\section*{Br{\o}nsted catalysis law: the assumption of a linear barrier}

\subsection*{Question}

A series of acids HA transfers a proton to an enol E in the elementary step
\begin{equation}
\mathrm{E}+\mathrm{HA}\;\underset{k_B}{\overset{k_A}{\rightleftharpoons}}\;\mathrm{SH^+}+\mathrm{A^-},
\label{eq:step}
\end{equation}
where $\mathrm{SH^+}$ is the ketone S protonated on oxygen.
(a) Derive the Br{\o}nsted laws and show where linearity of the barrier enters.
(b) Drop linearity and find the first correction.
(c) Evaluate it for two intersecting parabolas.
(d) Find its effect on straight-line fits.
(e) Determine its size for a model of acetone enolisation catalysed by carboxylic acids.

\subsection*{Solution}

\paragraph{(a) Where the assumption enters.}
The solution is ideally dilute and at constant temperature $T$. Equilibrium constants refer to the standard concentration $c^\circ$, and $\log$ means $\log_{10}$. The acid HA has acid constant $K_a$ and $p$ equivalent acidic protons; its base $\mathrm{A^-}$ has $q$ equivalent basic sites. The constant $K_S$ belongs to the loss of a carbon-bound proton, $\mathrm{SH^+}\rightleftharpoons\mathrm{E}+\mathrm{H^+}$. The quantities $k_A$, $k_B$ and $K_S$ are counted per reactive site of the substrate.

Detailed balance for step \eqref{eq:step} requires $k_A/k_B=K_a/K_S$. The rate constants per catalyst site are $k_A/p$ and $k_B/q$, so the standard free energy of transfer between one pair of sites is
\begin{equation}
x=-RT\ln\frac{qK_a}{pK_S}.
\label{eq:x}
\end{equation}
We take the forward free energy of activation per site to be one smooth function $g(x)$ for the whole series. The reverse reaction passes through the same transition state and has the barrier $g(x)-x$. Transition-state theory with unit transmission coefficient gives
\begin{equation}
\frac{k_A}{p}=\nu\,e^{-g(x)/RT},\qquad
\frac{k_B}{q}=\nu\,e^{-[g(x)-x]/RT},\qquad
\nu=\frac{RT}{N_A h c^\circ}.
\label{eq:tst}
\end{equation}

The assumption under examination enters here. About a reference acid with $x=x_0$, the barrier is taken to be linear:
\begin{equation}
g(x)=g_0+\alpha_0\,(x-x_0).
\label{eq:linear}
\end{equation}
Inserting \eqref{eq:linear} and \eqref{eq:x} into \eqref{eq:tst} gives the Br{\o}nsted laws
\begin{equation}
\frac{k_A}{p}=G_A\left(\frac{qK_a}{p}\right)^{\alpha_0},\qquad
\frac{k_B}{q}=G_B\left(\frac{p}{qK_a}\right)^{\beta_0},\qquad
\beta_0=1-\alpha_0,
\label{eq:bronsted}
\end{equation}
with $G_A=\nu K_S^{-\alpha_0}e^{-(g_0-\alpha_0x_0)/RT}$ and $G_B=G_AK_S$.

\paragraph{(b) The first correction.}
Let $m=RT\ln 10$, and measure acid strength from the reference acid by
\begin{equation}
u=\log\frac{qK_a}{p}-\left(\log\frac{qK_a}{p}\right)_{0}=-\frac{x-x_0}{m}.
\end{equation}
Stronger acids have larger $u$. For a general $g$, define local exponents as slopes of the logarithmic plots. Equation \eqref{eq:tst} yields
\begin{equation}
\alpha=\frac{d\log(k_A/p)}{du}=g'(x),\qquad
\beta=-\frac{d\log(k_B/q)}{du}=1-g'(x).
\label{eq:local}
\end{equation}
Hence $\alpha+\beta=1$ at each $x$, with or without linearity. Complementarity follows from detailed balance; linearity is what makes the two exponents constant.

Now expand $g$ to second order about $x_0$, with $\alpha_0=g'(x_0)$, and put $x-x_0=-mu$:
\begin{align}
\log\frac{k_A}{p}&=\left(\log\frac{k_A}{p}\right)_{0}+\alpha_0u-\gamma u^2+O(u^3),
\label{eq:curvedA}\\
\log\frac{k_B}{q}&=\left(\log\frac{k_B}{q}\right)_{0}-\beta_0u-\gamma u^2+O(u^3),
\label{eq:curvedB}
\end{align}
where
\begin{equation}
\gamma=\tfrac12\,m\,g''(x_0).
\label{eq:gamma}
\end{equation}
The first correction multiplies both laws \eqref{eq:bronsted} by the same factor $10^{-\gamma u^2}$, which cancels in $k_A/k_B$. To this order the local exponents are
\begin{equation}
\alpha=\alpha_0-2\gamma u,\qquad \beta=\beta_0+2\gamma u.
\label{eq:drift}
\end{equation}

\paragraph{(c) Intersecting parabolas.}
A value of $g''$ requires a model of the barrier. Let a reaction coordinate $y$ run from 0 at the reactant minimum to 1 at the product minimum. Assume free-energy curves of equal curvature,
\begin{equation}
G_1(y)=4g_i\,y^2,\qquad G_2(y)=4g_i\,(1-y)^2+x,
\end{equation}
with the same $g_i$ for every acid. The system follows the lower curve, and the work of bringing the partners together is set to zero on both sides. The transition state is the crossing $G_1=G_2$, that is, $4g_i(2y-1)=x$:
\begin{equation}
y^\ddagger=\frac12+\frac{x}{8g_i}.
\end{equation}
The crossing lies between the minima for $|x|<4g_i$, which is the range of the model. Its height is the Marcus expression
\begin{equation}
g(x)=G_1(y^\ddagger)=g_i+\frac{x}{2}+\frac{x^2}{16g_i},
\label{eq:marcus}
\end{equation}
so $g_i$ is the intrinsic barrier, the barrier at $x=0$. Differentiation gives
\begin{equation}
\alpha_0=\frac12+\frac{x_0}{8g_i},\qquad
\gamma=\frac{RT\ln10}{16\,g_i}.
\label{eq:result}
\end{equation}
Since \eqref{eq:marcus} is quadratic, the $O(u^3)$ terms vanish in this model. Since $\gamma>0$, both logarithmic plots are concave, and $\alpha$ falls as the acid becomes stronger.

\paragraph{(d) Effect on a straight-line fit.}
Let the catalysts be spread uniformly over a window of width $w$ in $u$, centred on $u_c$, and write $t=u-u_c$. The variable part of \eqref{eq:curvedA} becomes
\begin{equation}
\alpha_0u-\gamma u^2=\alpha_0u_c-\gamma u_c^2+(\alpha_0-2\gamma u_c)\,t-\gamma t^2.
\end{equation}
Over the window, $\langle t\rangle=\langle t^3\rangle=0$, $\langle t^2\rangle=w^2/12$ and $\langle t^4\rangle=w^4/80$. The term in $t^2$ is therefore uncorrelated with $t$, and the least-squares slope is the local exponent at the centre, $\alpha_0-2\gamma u_c$. The residual, curve minus fitted line, is
\begin{equation}
r(t)=-\gamma\left(t^2-\frac{w^2}{12}\right).
\end{equation}
Its values at the centre and at the ends, and its root mean square, are
\begin{equation}
r(0)=\frac{\gamma w^2}{12},\qquad
r(\pm w/2)=-\frac{\gamma w^2}{6},\qquad
r_{\mathrm{rms}}=\frac{\gamma w^2}{\sqrt{180}}.
\label{eq:resid}
\end{equation}
The same argument applies to \eqref{eq:curvedB}. If $\alpha$ is fitted on a window centred on $u_A$ and $\beta$ on one centred on $u_B$, then
\begin{equation}
\alpha_{\mathrm{fit}}+\beta_{\mathrm{fit}}=1-2\gamma\,(u_A-u_B).
\label{eq:sum}
\end{equation}
The fitted exponents are thus complementary when the two windows share their centre.

\paragraph{(e) Size in a model of acetone enolisation.}
Assume that acetone, S, is protonated on oxygen in a fast equilibrium, and that $\mathrm{A^-}$ then removes one of $n$ equivalent carbon-bound protons in the rate-determining step, the reverse of \eqref{eq:step}. If $K_O$ is the acid constant of $\mathrm{SH^+}$ for loss of the oxygen-bound proton, then $[\mathrm{SH^+}][\mathrm{A^-}]=(K_a/K_O)[\mathrm{S}][\mathrm{HA}]$. The forward rate $nk_B[\mathrm{SH^+}][\mathrm{A^-}]$ equals $k_{\mathrm{HA}}[\mathrm{S}][\mathrm{HA}]$, with
\begin{equation}
k_{\mathrm{HA}}=\frac{nK_a}{K_O}\,k_B=\frac{nK_S}{K_O}\,k_A.
\end{equation}
The factor $nK_S/K_O$ does not depend on the catalyst. The catalytic constant $k_{\mathrm{HA}}$ therefore has the same exponent $\alpha$ and the same curvature $\gamma$ as $k_A$. The complementary $\beta$ belongs to proton removal from $\mathrm{SH^+}$, not to removal from neutral acetone, which is a different elementary step.

Take $T=298.15$ K and the following assumed parameters: $g_i=50$ kJ/mol, $\mathrm{p}K_S=5$, and model carboxylic acids with $p=1$ and $q=2$, spread uniformly from $\mathrm{p}K_a=1$ to $5$. All results below are those of this model. The reference acid is the middle one, so $u_c=0$ and $w=4.0$. With $m=5.71$ kJ/mol, equations \eqref{eq:x} and \eqref{eq:result} give
\begin{equation}
x_0=-13.1\ \mathrm{kJ/mol},\qquad
\alpha_0=0.467,\qquad
\gamma=0.00714.
\end{equation}
The middle and the ends of the series are listed below; all satisfy $|x|<4g_i$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\mathrm{p}K_a$ & $x$ (kJ/mol) & $\alpha$ & $\beta$ & $10^{-\gamma u^2}$\\
\hline
1.0 & $-24.6$ & 0.439 & 0.561 & 0.936\\
3.0 & $-13.1$ & 0.467 & 0.533 & 1\\
5.0 & $-1.7$ & 0.496 & 0.504 & 0.936\\
\hline
\end{tabular}
\end{center}

From the weakest acid to the strongest, $k_{\mathrm{HA}}$ rises by the factor $10^{\alpha_0w}=73.9$, while the local exponent falls by $2\gamma w=0.057$. At either end the correction lowers $k_{\mathrm{HA}}$ by 6.4\% from the linear law \eqref{eq:bronsted}.

A fitted line absorbs part of this deviation. By \eqref{eq:resid}, the rate constant lies 4.3\% below the line at the ends and 2.2\% above it at the centre, with $r_{\mathrm{rms}}=0.0085$. If $\alpha$ is fitted on the stronger half of the acids and $\beta$ on the weaker half, then $u_A-u_B=w/2$, and \eqref{eq:sum} gives
\begin{equation}
\alpha_{\mathrm{fit}}+\beta_{\mathrm{fit}}=1-\gamma w=0.971.
\end{equation}

Finally, set a tolerance $\varepsilon=0.05$ on the residual in $\log k_{\mathrm{HA}}$. The largest residual in magnitude, $\gamma w^2/6=0.019$, is below it. The tolerance is reached when the window is widened to $\sqrt{6\varepsilon/\gamma}=6.5$ units of $\mathrm{p}K_a$ or, at the original width, when the intrinsic barrier is lowered to $mw^2/(96\varepsilon)=19$ kJ/mol. Both cases remain within $|x|<4g_i$.

The residual falls twice as far below zero at the ends of the series as it rises above zero at the centre, so the strongest and weakest acids reach the tolerance first. The figure shows $r$ against $\mathrm{p}K_a$ at $T=298.15$ K and $w=4.0$ for two intrinsic barriers. For $g_i=50$ kJ/mol the parabola stays well inside the tolerance, while for $g_i=19$ kJ/mol its ends touch $-\varepsilon$.

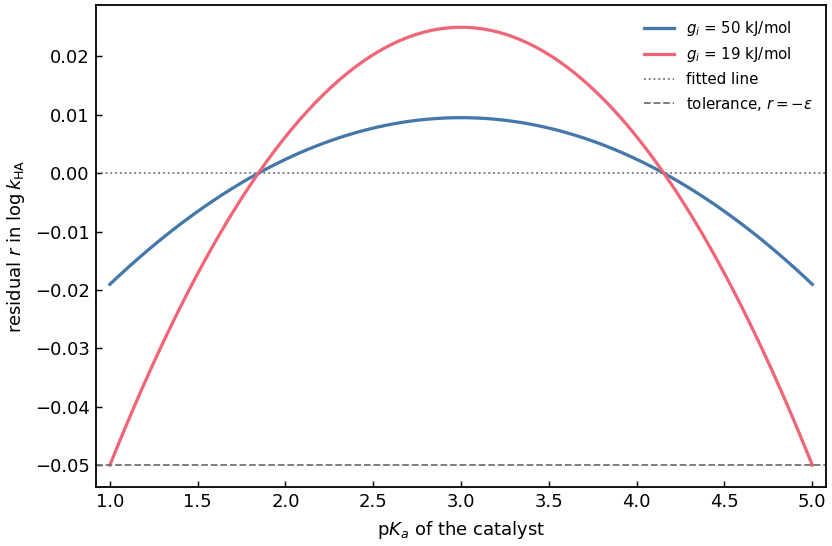

